EFFECTIVE WIDTH OF A THIN FILM BETWEEN FINITE BARRIERS: SOLUTION KEY

PROBLEM

A semiconductor film of thickness t lies between two identical, semi-infinite barriers of height V. An electron has effective mass m_w in the film and m_b in the barriers.

(a) Obtain the matching conditions and show that they conserve the probability current.
(b) Find the equation for the ground level and show that it has exactly one solution.
(c) Show that for high V the ground level is that of a hard-wall film of width t + 2d, and find d.
(d) Find the first term by which this rule departs from the ground level.
(e) Derive bounds on the error that can be evaluated without solving the equation of part (b).
(f) Test the rule for a model of a strained silicon well, 6 nm thick, between low SiGe barriers.

PREMISES AND CONVENTIONS

The x axis is normal to the film, with the origin at its centre. The potential energy is U(x) = 0 for |x| < t/2 and U(x) = V > 0 for |x| > t/2, so energies are measured from the band edge in the film. There is no electric field. One valley is considered, without coupling to others, and the wave vector parallel to the film is zero. Strain enters through the values of V and the masses.

The envelope function ψ(x) is continuous and obeys

−(ħ²/2) d/dx [ (1/m(x)) dψ/dx ] + U(x) ψ = E ψ,   (1)

with m(x) = m_w in the film and m(x) = m_b in the barriers. A bound state is a square-integrable solution. A prime denotes d/dx. Three abbreviations are used:

r = m_b/m_w,
k = √(2 m_w E)/ħ,
κ = √(2 m_b (V − E))/ħ.

SOLUTION (a): MATCHING CONDITIONS

Integrate equation (1) over a short interval from a − s to a + s around an interface at x = a. The first term gives the change of ψ'/m across the interval:

(ψ'/m) at a + s − (ψ'/m) at a − s = (2/ħ²) ∫ (U − E) ψ dx.

The integrand on the right is bounded, so the integral vanishes as s → 0. At each interface, therefore,

ψ and ψ'/m are continuous.   (2)

The probability current is j = ħ Im(ψ* ψ'/m). It is built from the two quantities in (2), so it has the same value on both sides of the interface. The matching conserves current.

SOLUTION (b): EQUATION FOR THE GROUND LEVEL

Step 1. Range of E.

Multiply equation (1) by ψ* and integrate over all x. Integrate the first term by parts. The contributions from the interfaces cancel because of (2), and those from infinity vanish for a bound state. This leaves

E ∫ |ψ|² dx = ∫ [ (ħ²/2) |ψ'|²/m + U|ψ|² ] dx.   (3)

The right side is not negative. It could vanish only if ψ' = 0 everywhere, and a nonzero constant is not square-integrable. Hence E > 0.

If E ≥ V, the solutions in the barriers are sinusoidal or linear in x. The only square-integrable one is zero. Then ψ and ψ'/m vanish at the interfaces, and ψ vanishes in the film too. A bound state therefore has 0 < E < V, and both k and κ are real and positive.

Step 2. Even states.

The structure is symmetric under x → −x, so the bound states can be chosen even or odd. An even state has the form

ψ = cos(kx) for |x| < t/2,
ψ = B exp[−κ(|x| − t/2)] for |x| > t/2.

At x = t/2 the conditions (2) read

cos(kt/2) = B,
(k/m_w) sin(kt/2) = (κ/m_b) B.

If cos(kt/2) were zero, B would be zero, and the second condition would require sin(kt/2) = 0 as well, which is impossible. Division is therefore allowed and gives

tan(kt/2) = m_w κ/(m_b k).   (4)

Step 3. The lowest state has kt < π.

An odd state is sin(kx) in the film. At x = t/2 its matching conditions give

(k/m_w) cos(kt/2) = −(κ/m_b) sin(kt/2).

For 0 < kt/2 ≤ π/2 the left side is not negative and the right side is negative. Every odd state therefore has kt > π. An even state with kt < π, if there is one, lies below all odd states and below all even states with kt > π.

Step 4. Arctangent form.

For 0 < kt/2 < π/2, both sides of (4) are positive. Put

α = arctan[ m_b k/(m_w κ) ], with 0 < α < π/2.

Equation (4) states that tan(kt/2) = 1/tan α = tan(π/2 − α). Both arguments lie between 0 and π/2, where the tangent is one-to-one. Hence kt/2 = π/2 − α, or

kt + 2 arctan[ m_b k/(m_w κ) ] = π.   (5)

Step 5. Existence and uniqueness.

As E rises from 0 towards V, k rises and κ falls. Both terms on the left of (5) therefore rise continuously. Their sum starts at 0. As E → V, the arctangent tends to π/2 and the sum tends to t√(2 m_w V)/ħ + π, which exceeds π. Equation (5) thus has exactly one solution for every V > 0. By Step 3 it is the ground level.

SOLUTION (c): THE EFFECTIVE WIDTH

Define a length δ by

δ = (1/k) arctan[ m_b k/(m_w κ) ].   (6)

Equation (5) then becomes

k (t + 2δ) = π,   E = π²ħ²/[ 2 m_w (t + 2δ)² ].   (7)

No approximation has been made. The level equals the ground level of a film of mass m_w and width t + 2δ with ψ = 0 at its walls. The length δ also has a geometrical meaning: the cosine of the film, continued beyond the interface, reaches zero at x = t/2 + δ, because k(t/2 + δ) = π/2.

At this stage δ depends on E. Now let V → ∞ with t, m_w and m_b fixed. The arctangent in (5) is positive, so k < π/t, and k stays bounded. The energy E stays bounded too, so E/V → 0 and κ approaches

κ₀ = √(2 m_b V)/ħ.

The argument m_b k/(m_w κ) tends to zero. Since arctan z = z + O(z³), equation (6) gives to leading order

δ → m_b/(m_w κ₀) = m_b ħ/[ m_w √(2 m_b V) ].

One factor √m_b cancels, and the result is

d = (ħ/m_w) √(m_b/V) / √2.   (8)

The effective-width rule is therefore

E ≈ E_W = π²ħ²/(2 m_w W²),   W = t + 2d.   (9)

The length d is not in general the decay length 1/κ₀ of the wave function in the barrier. The two are related by d = r/κ₀, where the factor r comes from the continuity of ψ'/m. They coincide when m_b = m_w.

SOLUTION (d): THE FIRST ERROR TERM

Step 1. One variable.

Set z = kd. From (8), d² = ħ² m_b/(2 m_w² V). Therefore

z²/r = k² d² m_w/m_b = ħ²k²/(2 m_w V) = E/V.

Since κ = κ₀ √(1 − E/V), the argument of the arctangent becomes

m_b k/(m_w κ) = kd/√(1 − E/V) = z/√(1 − z²/r).

Equation (5) now reads

kt + 2 arctan[ z/√(1 − z²/r) ] = π.   (10)

Step 2. Expansion.

For small z,

z/√(1 − z²/r) = z + z³/(2r) + O(z⁵),
arctan y = y − y³/3 + O(y⁵).

Inserting the first series into the second gives

arctan[ z/√(1 − z²/r) ] = z + C z³ + O(z⁵),   C = 1/(2r) − 1/3.   (11)

The part 1/(2r) comes from the slower decay in the barrier at finite E. The part −1/3 comes from the curvature of the arctangent.

Step 3. The level.

Insert (11) into (10) and use kt + 2kd = kW:

kW = π − 2(kd)³ C + O((kd)⁵).

Let η = d/W, which tends to zero as V → ∞. Since kd = η kW, the last line gives kd = πη + O(η⁴). Hence (kd)³ = π³η³ + O(η⁶), and

kW = π − 2π³ C η³ + O(η⁵).

The ratio of the level to its approximation is E/E_W = (kW/π)². Squaring gives

E = E_W [ 1 − 4π² C (d/W)³ + O((d/W)⁵) ].   (12)

The relative error of the rule is of third order in d/W. To compare with the hard-wall film of the actual thickness, let

E_t = π²ħ²/(2 m_w t²).

Expansion of (t/W)² = (1 + 2d/t)⁻² then gives

E = E_t [ 1 − 2(2d/t) + 3(2d/t)² + O(d³/t³) ].

The replacement of t by t + 2d thus reproduces both the linear and the quadratic term in d/t, although d was found to leading order. The reason is that the first correction to δ in (11) is smaller than d by a factor of order (kd)², with no term of order kd.

The sign of C decides the side on which the rule errs when d/W is small enough for the cubic term to dominate. For r < 3/2, C is positive and E_W lies above E. For r > 3/2, C is negative and E_W lies below E.

SOLUTION (e): BOUNDS ON THE ERROR

The expansion gives the order of the error. A test at a given V needs bounds on δ. Assume that

E_t < V and πd/t < √3.   (13)

Upper bound. For y > 0, arctan y < y. Equation (6) gives

δ < m_b/(m_w κ) = d/√(1 − E/V).

Because k < π/t, also E < E_t. Replacing E by E_t enlarges the right side:

δ < d/√(1 − E_t/V).

Lower bound. For y > 0, arctan y > y − y³/3. Indeed, the difference arctan y − y + y³/3 vanishes at y = 0 and has the derivative y⁴/(1 + y²), which is positive. Since κ < κ₀, the argument in (6) exceeds kd. The arctangent is increasing, so

δ > (1/k) arctan(kd) > d [ 1 − (kd)²/3 ] > d [ 1 − (πd/t)²/3 ].

The last step uses k < π/t again.

Define two widths from these bounds:

W₊ = t + 2d/√(1 − E_t/V),
W₋ = t + 2d [ 1 − (πd/t)²/3 ].

By (13) both are real and positive. The width t + 2δ in (7) lies between them, so

π²ħ²/(2 m_w W₊²) < E < π²ħ²/(2 m_w W₋²).   (14)

The width W = t + 2d also lies between W₋ and W₊. Hence E_W lies in the same energy interval as E, and

|E_W/E − 1| < (W₊/W₋)² − 1.   (15)

The right side contains t, V and the two masses alone. It tests the rule before the level is known.

SOLUTION (f): STRAINED SILICON WELL BETWEEN LOW SiGe BARRIERS

The thickness is t = 6 nm. The remaining data are assumed parameters of a model well: barrier height V = 0.15 eV, well mass m_w = 0.9 m_e and barrier mass m_b = 1.0 m_e, where m_e is the free-electron mass. The masses are those for motion normal to the film.

Effective width. Equation (8) gives d = 0.560 nm. The decay length 1/κ₀ is 0.504 nm, and the ratio of the two is r = 1.11. The effective width is W = 7.120 nm.

Level from the rule. Equation (9) gives E_W = 8.242 meV.

Test before solving. The hard-wall level for the actual thickness is E_t = 11.61 meV, which is below V. The second condition in (13) is met as well, since πd/t = 0.293. The two bounding widths are W₋ = 7.088 nm and W₊ = 7.166 nm. By (14) the ground level lies between 8.136 meV and 8.317 meV. By (15) the relative error of the rule is below 2.2 %.

Solution of the level equation. Numerical solution of (5) gives E = 8.223 meV, which is 5.5 % of the barrier height.

Comparison:

Hard walls at the interfaces, width t: 11.61 meV, relative error 41 %.
Hard walls at the effective width t + 2d: 8.242 meV, relative error 0.23 %.
Matching equation (5): 8.223 meV.

The cubic term in (12) predicts that E_W exceeds E by 0.22 %. The sign agrees with the rule for r < 3/2, and the size agrees with the computed error to within a tenth of its value.

The barrier height V is varied in the figure, with t = 6 nm, m_w = 0.9 m_e and m_b = 1.0 m_e held fixed; the curves show the relative errors of the two hard-wall levels and the bound (15). As V rises, the error of the effective-width rule falls much more steeply than that of hard walls at the interfaces, and it stays below the bound throughout the range shown.

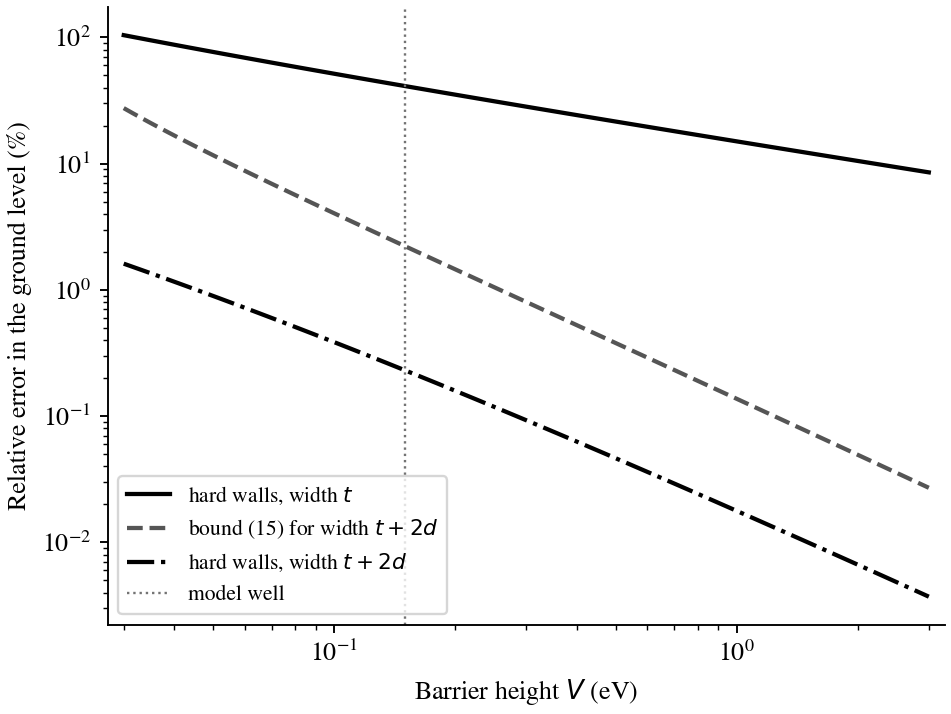

For this model well the effective-width rule passes the test: its error in the ground level is 0.23 %, although the barrier is finite and low. Most of the error made by placing hard walls at the interfaces is removed by moving each wall outwards by d.